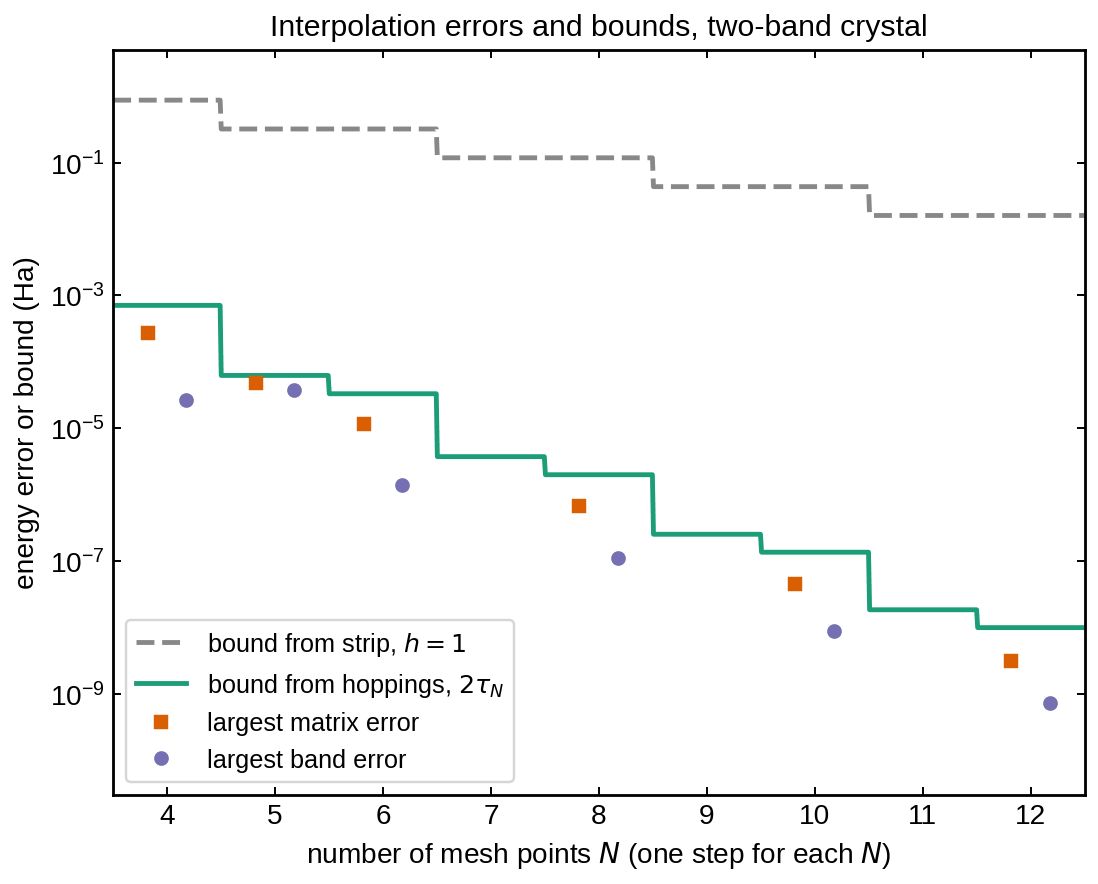

The Hamiltonian matrix of a two-band group is Fourier-interpolated from $N$ wavevectors. The crystal is a one-dimensional model with two unequal Gaussian wells per cell, and the reference is direct plane-wave diagonalization. Read to one significant figure, in Ha:

| $N$ | grey | teal | orange | blue |
|---:|---:|---:|---:|---:|
| 4 | 0.9 | $7\times10^{-4}$ | $3\times10^{-4}$ | $3\times10^{-5}$ |
| 5 | 0.3 | $6\times10^{-5}$ | $5\times10^{-5}$ | ? |
| 8 | 0.1 | $2\times10^{-6}$ | $7\times10^{-7}$ | $1\times10^{-7}$ |
| 12 | 0.02 | $1\times10^{-8}$ | $3\times10^{-9}$ | $7\times10^{-10}$ |

The open entry is the circle just right of $N=5$. Compare its height with the circle at $N=4$ before reading on.

**Grey: a guaranteed rate.** If the matrix is analytic for $|\mathrm{Im}\,\theta|\le1$, where $\theta$ is wavevector times period, hoppings over $R$ cells are bounded by a multiple of $e^{-|R|}$. The mesh resolves ranges only up to $N/2$, so this bound needs two more points for each factor $e$.

**Teal: the actual hoppings.** Here $\tau_N$ sums the norms of the hoppings beyond $N/2$, plus half of those at exactly $N/2$. The factor 2 covers omission and aliasing. From $N=8$ to 12 the bound drops by 200 while the cutoff moves two cells, giving a decay rate of $\tfrac12\ln200\approx2.6$ per cell, against grey's 1.

**Orange: the phases.** The ratio orange/teal is 0.3 to 0.4 in the even rows but 0.8 at $N=5$. For even $N$, let $T$ be the hopping matrix at $R=N/2$. Omission and aliasing together leave

$$-i(T-T^{\mathsf T})\sin(N\theta/2),$$

since $T$ is real here. Its symmetric part, including the whole diagonal, has cancelled. At odd $N$ no range sits exactly at the cutoff, and the leading error keeps its diagonal.

**Blue: the eigenvectors.** In the even rows, blue/orange lies between a tenth and a quarter. The surviving term is purely off-diagonal and imaginary, so to first order it shifts a band only through the imaginary part of the mixing between the two orbitals, which is small in this model. At $N=5$ the diagonal error acts on the energies directly, and the circle comes close to its square.

This also explains the one reversal in the figure, between the first two circles. At $N=4$ the large $R=\pm2$ error is mostly invisible to the bands, and the shift it does cause partly cancels that of the longer hoppings. Those longer hoppings alone would put the $N=4$ circle almost at the height of the next one. An extra mesh point has improved the matrix and worsened the largest band error.

A convergence test on band energies alone would therefore rank these two meshes in the opposite order to a test on the matrix. With markers at only one odd $N$, the figure doesn't establish how far this alternation persists.